## Appendix: Force from a separable non-local pseudopotential in a two-plane-wave model

### A.1 Conventions and the general formula

In a periodic cell of volume $\Omega$ the Bloch states are expanded as

$$
\psi_{n\mathbf k}(\mathbf r)=\Omega^{-1/2}\sum_{\mathbf G}c_{n\mathbf k}(\mathbf q)\,e^{i\mathbf q\cdot\mathbf r},\qquad \mathbf q=\mathbf k+\mathbf G,\qquad \sum_{\mathbf G}|c_{n\mathbf k}(\mathbf q)|^2=1 .
$$

The weights $w_{\mathbf k}$ of the $\mathbf k$ points sum to one, and the occupations $f_{n\mathbf k}$ include spin. Atom $I$ at $\boldsymbol\tau_I$, like each of its periodic images, carries the separable operator $\sum_{lm}D_l|\beta_{lm}\rangle\langle\beta_{lm}|$. The projectors $\beta_{lm}=R_l(r)Y_{lm}(\hat{\mathbf r})$ are centred on the atom, are built from real spherical harmonics and are normalised to one, so that the real constant $D_l$ is an energy. The pseudopotential is taken to be norm-conserving, so the eigenvalue problem contains no overlap operator.

The transform of a projector centred at the origin is

$$
\beta_{lm}(\mathbf q)=\frac{1}{\sqrt\Omega}\int\beta_{lm}(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r
=\frac{4\pi(-i)^l}{\sqrt\Omega}\,Y_{lm}(\hat{\mathbf q})\int_0^\infty r^2R_l(r)\,j_l(qr)\,dr , \tag{A1}
$$

where $j_l$ is a spherical Bessel function. Moving the projector to $\boldsymbol\tau_I$ multiplies its transform by $e^{-i\mathbf q\cdot\boldsymbol\tau_I}$. The projection $p=\langle\beta_{lm}|\psi_{n\mathbf k}\rangle$ and the non-local energy of the atom are therefore

$$
p=\sum_{\mathbf G}\beta_{lm}^*(\mathbf q)\,e^{i\mathbf q\cdot\boldsymbol\tau_I}\,c_{n\mathbf k}(\mathbf q),\qquad
E_{\rm NL}=\sum_{\mathbf k,n,lm}w_{\mathbf k}f_{n\mathbf k}D_l\,|p|^2 , \tag{A2}
$$

with the indices of $p$ suppressed.

Let the cell, the basis and the occupations be fixed, and let the total energy be stationary with respect to the orthonormal states. The plane waves do not move with the atom, so by the Hellmann–Feynman theorem the force is minus the derivative of the energy at fixed coefficients. In Eq. (A2) the position enters through the phase factor, and the non-local force is

$$
\mathbf F_I=-2\,\mathrm{Re}\sum_{\mathbf k,n,lm}w_{\mathbf k}f_{n\mathbf k}D_l\;p^*\,\mathbf p',\qquad
\mathbf p'=\sum_{\mathbf G}i(\mathbf k+\mathbf G)\,\beta_{lm}^*(\mathbf q)\,e^{i\mathbf q\cdot\boldsymbol\tau_I}\,c_{n\mathbf k}(\mathbf q). \tag{A3}
$$

Write $\mathbf p'=i\mathbf k\,p+\mathbf p'_G$, where $\mathbf p'_G$ is the same sum with $i\mathbf G$ in place of the factor $i(\mathbf k+\mathbf G)$. The first part contributes $i\mathbf k|p|^2$ to $p^*\mathbf p'$. This is purely imaginary, so it drops out of the force for each state and each projector separately.

### A.2 The model

The model represents a layer of copper atoms, one per cell, sliding over a rigid Cu(100) substrate. Its potentials and parameters are assumed, and its results are those of the model. The cell has a square base of side $a$ and a height $L>a$ along the surface normal $z$, so $\Omega=a^2L$. The $x$ axis lies along a side of the square, and the atom sits at $\boldsymbol\tau=\tau\hat{\mathbf x}$.

The electrons are independent. The substrate acts on them through the fixed local potential

$$
V(x)=-2v\cos gx,\qquad g=2\pi/a,\qquad v>0 .
$$

The moving atom acts through an attractive $d$ channel, $D_2=D<0$, and is given no local potential and no ion–ion interaction. Equation (A3) is then the whole force on it.

We take a single $\mathbf k$ point of weight one at the edge of the surface Brillouin zone, $\mathbf k=(g/2)\hat{\mathbf x}$. The two shortest vectors $\mathbf k+\mathbf G$ lie along $x$, with components

$$
q_1=+g/2\quad(G_1=0),\qquad q_2=-g/2\quad(G_2=-g).
$$

Both have the kinetic energy $\varepsilon=\hbar^2g^2/8m_e$. The next waves have $\varepsilon'=\varepsilon+\hbar^2(2\pi/L)^2/2m_e$, so a cutoff between $\varepsilon$ and $\varepsilon'$ leaves a basis of two waves. No smaller basis gives a force, since with one wave $|p|^2$ does not depend on $\tau$. Because $\mathbf q_1$ and $\mathbf q_2$ have no $y$ or $z$ components, the force points along $x$.

By the addition theorem, the sum over $m$ does not depend on the choice of polar axis, and we put that axis along $x$. The harmonics with $m\neq0$ vanish at both poles, where $Y_{20}=\sqrt{5/4\pi}$. The five $d$ projectors thus reduce to one, of symmetry $3x^2-r^2$. For its radial part we assume a Gaussian form of width $\sigma$,

$$
R_2(r)=Nr^2e^{-r^2/2\sigma^2},\qquad N^2=\frac{16}{15\sqrt\pi\,\sigma^7}.
$$

With

$$
\int_0^\infty r^4e^{-r^2/2\sigma^2}j_2(qr)\,dr=\sqrt{\frac\pi2}\;\sigma^7q^2e^{-q^2\sigma^2/2}
$$

and $(-i)^2=-1$, Eq. (A1) gives the same real value for both waves:

$$
\beta(q_1)=\beta(q_2)=-b,\qquad b>0,\qquad b^2=\frac{2\pi^{3/2}}{3}\,\frac{\sigma^7g^4}{\Omega}\,e^{-g^2\sigma^2/4}. \tag{A4}
$$

We define the positive energy $u=-Db^2$ and the phase $\theta=g\tau$, and we take $u<v$.

### A.3 Solution in closed form

In the two-wave basis the displaced projector is the column vector $B=-b\,(e^{-i\theta/2},\,e^{i\theta/2})^T$, and the non-local operator is $DBB^\dagger$. The substrate potential has zero diagonal elements and couples the two waves with the element $-v$. The Hamiltonian is

$$
H=\begin{pmatrix}\varepsilon-u&-v-ue^{-i\theta}\\[2pt]-v-ue^{i\theta}&\varepsilon-u\end{pmatrix}. \tag{A5}
$$

Write the coupling in polar form, $v+ue^{i\theta}=We^{i\varphi}$, with

$$
W=\sqrt{u^2+v^2+2uv\cos\theta},\qquad \varphi=\arctan\frac{u\sin\theta}{v+u\cos\theta}. \tag{A6}
$$

The eigenvalues and normalised eigenvectors are

$$
\epsilon_\pm=\varepsilon-u\mp W,\qquad c_\pm=\frac1{\sqrt2}\begin{pmatrix}e^{-i\varphi/2}\\ \pm e^{i\varphi/2}\end{pmatrix}. \tag{A7}
$$

Since $W\ge v-u>0$, the levels do not cross, and $c_+$ is the lower state at every $\tau$. Its density is $[1+\cos(gx-\varphi)]/\Omega$, with a maximum at $x=\varphi/g$. The angle $\delta=\theta-\varphi$ therefore measures how far the atom is displaced from that maximum. Multiplying the polar form by $e^{-i\theta}$ gives $u+ve^{-i\theta}=We^{-i\delta}$, and hence

$$
W\sin\delta=v\sin\theta,\qquad W\cos\delta=u+v\cos\theta. \tag{A8}
$$

Let the lower level hold $f$ electrons and the upper level be empty. The total energy per cell is $E=f(\varepsilon-u-W)$. Differentiating it directly, with no use of the Hellmann–Feynman theorem, gives

$$
F=-\frac{dE}{d\tau}=fg\,\frac{dW}{d\theta}=-\frac{fg\,uv\sin\theta}{\sqrt{u^2+v^2+2uv\cos\theta}}. \tag{A9}
$$

For $0<\tau<a/2$ the force is negative and drives the atom towards the minimum of the substrate potential at $x=0$. The substrate is a necessary part of the model: for $v=0$ the matrix (A5) has the eigenvalues $\varepsilon-2u$ and $\varepsilon$ at every $\tau$, and there is no force.

### A.4 Comparison with the general formula

For the lower state, the sums in Eqs. (A2) and (A3) have two terms each:

$$
p=-\frac b{\sqrt2}\left(e^{i\delta/2}+e^{-i\delta/2}\right)=-\sqrt2\,b\cos\frac\delta2,
$$

$$
p'=-\frac b{\sqrt2}\,\frac{ig}2\left(e^{i\delta/2}-e^{-i\delta/2}\right)=\frac{gb}{\sqrt2}\sin\frac\delta2 .
$$

Their product is $p^*p'=-\tfrac12gb^2\sin\delta$, so Eq. (A3) gives

$$
F=-2fD\,\mathrm{Re}(p^*p')=-fgu\sin\delta. \tag{A10}
$$

Inserting $\sin\delta=(v/W)\sin\theta$ from Eq. (A8) turns this into Eq. (A9). The general formula thus equals minus the derivative of the total energy at every position of the atom. The substrate strength $v$ does not appear in Eq. (A3); it enters the force through the phase $\varphi$ of the coefficients.

**The $\mathbf k$ part.** If the factor $i(k+G)$ is replaced by $iG$, the first wave drops out of the sum because $G_1=0$. The second wave leaves $p'_G=igb\,e^{-i\delta/2}/\sqrt2$, and

$$
p^*p'_G=-\tfrac12gb^2\sin\delta-i\,\frac g2\,|p|^2 . \tag{A11}
$$

The real part is unchanged, and the imaginary part has changed by $-k|p|^2$, as found in Section A.1. The vector $\mathbf k$ must nevertheless be kept in the argument of the projector. A $d$ projector has $\beta(0)=0$, so using $\beta(\mathbf G)$ for $\beta(\mathbf k+\mathbf G)$ would leave a single term in each of $p$ and $p'$. Their product $p^*p'$ would be imaginary, and the force would be lost.

**The upper state.** For $c_-$ the same sums give $p=-i\sqrt2\,b\sin(\delta/2)$ and $p'=-i(gb/\sqrt2)\cos(\delta/2)$. The force per electron is $+gu\sin\delta$, opposite to that of the lower state. Equal occupation of both levels gives no net force, in agreement with the trace $2(\varepsilon-u)$ of $H$, which does not depend on $\tau$.

### A.5 Why the coefficients are held fixed

In the lower state the kinetic energy is the constant $f\varepsilon$, and the two potential energies are

$$
E_{\rm NL}=-fu\,(1+\cos\delta),\qquad E_{\rm loc}=-fv\cos\varphi .
$$

When the atom moves, the density follows it at the rate $\varphi'=d\varphi/d\theta=(u/W)\cos\delta$, which follows from Eqs. (A6) and (A8). The polar form gives $W\sin\varphi=u\sin\theta$, and with Eq. (A8) this yields $v\sin\varphi=u\sin\delta$. The total derivatives of the two energies are then

$$
-\frac{dE_{\rm NL}}{d\tau}=(1-\varphi')F,\qquad -\frac{dE_{\rm loc}}{d\tau}=\varphi'F. \tag{A12}
$$

The terms in $\varphi'$ describe the response of the state, and they cancel in the sum. The non-local force is therefore minus the derivative of $E_{\rm NL}$ at fixed coefficients. Differentiating $E_{\rm NL}$ along the sequence of ground states gives a result that differs from that derivative by the factor $1-\varphi'$.

The relation $v\sin\varphi=u\sin\delta$ also expresses the balance of forces. Shifting the substrate by $X$ at fixed coefficients changes its energy to $-fv\cos(\varphi-gX)$. At $X=0$ the force on the substrate is $fgv\sin\varphi=-F$, so the two forces sum to zero.

To see the role of stationarity, replace $\varphi$ in $c_+$ by $\varphi+\eta$, which gives a normalised state with a phase error $\eta$. Its energy is $f(\varepsilon-u-W\cos\eta)$, and Eq. (A3) evaluated with it gives $-fgu\sin(\delta-\eta)$. The errors in energy and force are

$$
\begin{aligned}
\Delta E&=fW(1-\cos\eta)=\tfrac12fW\eta^2+O(\eta^4),\\
\Delta F&=fgu\,[\sin\delta-\sin(\delta-\eta)]=fgu\,\eta\cos\delta+O(\eta^2).
\end{aligned} \tag{A13}
$$

The energy error is of second order in the error of the state, whereas the force error is of first order wherever $\cos\delta\neq0$.

### A.6 Numerical values

We assume the model parameters $a$ = 2.5 Å, $L$ = 10 Å, $\sigma$ = 0.5 Å, $D$ = −20 eV and $v$ = 0.5 eV, and we put $f$ = 2 electrons in the lower level. Then $g$ = 2.51 Å⁻¹, and the cutoff lies between $\varepsilon$ = 6.02 eV and $\varepsilon'$ = 7.52 eV. Equation (A4) gives $b^2$ = 0.0125 and $u$ = 0.250 eV, which satisfies $u<v$.

The table compares three evaluations of the force: the plane-wave sum (A3), the closed form (A9), and the central difference $-[E(\tau+h)-E(\tau-h)]/2h$. For the last, the matrix (A5) is diagonalised numerically, with the step $h$ = 0.0001 Å. The last four columns are in eV/Å.

| $\tau/a$ | $E$ (eV) | $\lvert p\rvert^2$ | $F$, Eq. (A3) | $F$, Eq. (A9) | $F$, difference | $-dE_{\rm NL}/d\tau$ |
|---|---|---|---|---|---|---|
| 1/8 | 10.136 | 0.0232 | -0.6343 | -0.6343 | -0.6343 | -0.4390 |
| 1/4 | 10.416 | 0.0180 | -1.1222 | -1.1222 | -1.1222 | -0.8985 |
| 3/8 | 10.797 | 0.00895 | -1.2031 | -1.2031 | -1.2031 | -1.4331 |

The three evaluations agree. The total derivative of $E_{\rm NL}$, taken from Eq. (A12), is smaller in magnitude than the force in the first two rows and larger in the third, because $\varphi'$ changes sign at $\cos\theta=-u/v$.

By Eq. (A8), $\cos\delta$ vanishes at that same point, so Eq. (A10) reaches its greatest magnitude there: $fgu$ = 1.25 eV/Å at $\tau/a$ = 0.333. The force vanishes at the energy minimum $\tau=0$ and at the maximum $\tau=a/2$. Expanding Eq. (A9) about the minimum gives the force constant $fg^2uv/(u+v)$ = 2.10 eV/Å². The work done against the force between the minimum and the maximum is $f[W(0)-W(\pi)]=2fu$ = 0.998 eV, which is the sliding barrier of the model.

The position $\tau/a$ runs in the figure from the energy minimum to the maximum, at fixed $u$ = 0.250 eV, $v$ = 0.5 eV and $f$ = 2; the curves are the force (A9) and the two total derivatives (A12) that add up to it, and the points are the tabulated plane-wave sums (A3). Between the two ends, $-dE_{\rm NL}/d\tau$ equals the force only at $\tau/a$ = 0.333, where $-dE_{\rm loc}/d\tau$ changes sign and the force reaches $-fgu$. It underestimates the magnitude of the force to the left of that point and overestimates it to the right.

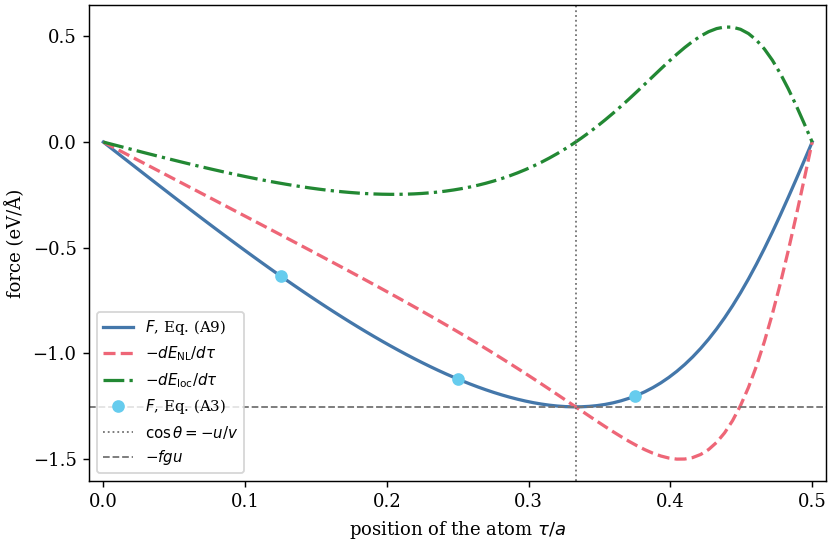

At $\tau=a/4$ the product $p^*p'_G$ of Eq. (A11) has the real part −0.0140 Å⁻¹ and the imaginary part −0.0227 Å⁻¹. Restoring the $\mathbf k$ part cancels the imaginary part, and multiplying the real part by $-2fD$ gives the tabulated force. At the same position, a phase error $\eta$ = 0.05 rad raises the energy by 1.40 meV according to Eq. (A13) and lowers the magnitude of the force by 2.6 per cent.